Surface calculations often repeat a layer periodically, with vacuum between the copies. More vacuum is widely expected to bring the result ever closer to that of an isolated layer. For a layer with added electrons, this holds only up to a limiting cell length $L$. Periodicity requires a neutral cell, so a uniform positive background is added, and it fills the vacuum too.

The example is an electrostatic model of a MoSSe monolayer, with sulfur on one face and selenium on the other, carrying $10^{13}$ added electrons per cm². Its "step" is the difference between the vacuum energies of an electron on the two sides, extrapolated to the Mo plane.

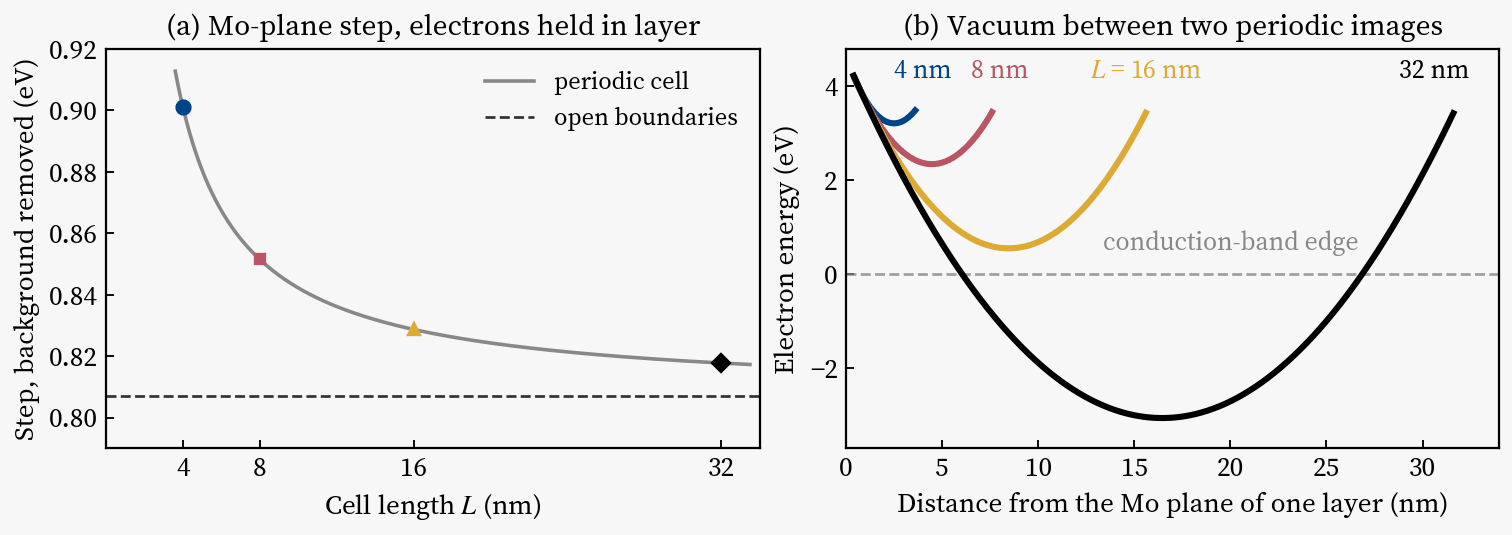

In (a), the step approaches its open-boundary value as the cell grows, but the electrons have been held in the layer by assumption. Panel (b) tests that assumption. The layer's charge fixes the field near its surface; in a longer cell the diluted background needs more distance to cancel this field, so the energy falls further. Where a curve passes below the dashed line, an electron can lower its energy by leaving the layer. A calculation that let the electrons relax would then spill charge into the vacuum, and the black diamond in (a) would no longer describe its result.

The limit can be estimated from the minima in (b). From the salmon to the yellow curve, the minimum drops by about 1.8 eV over 8 nm of added length, or 0.22 eV per nm. Continuing from the yellow minimum down to the dashed line puts the onset between 18 and 19 nm. This takes the band edge to lie 4 eV below the mean of the two vacuum levels; another alignment would shift the onset.

The isolated-layer value is still accessible from shorter cells. In (a), the excess over the dashed line roughly halves when $L$ doubles, as for an error proportional to $1/L$. The 8 and 16 nm cells therefore extrapolate to

$$2(0.829)-0.852=0.806\ \text{eV},$$

which can be checked against the dashed line.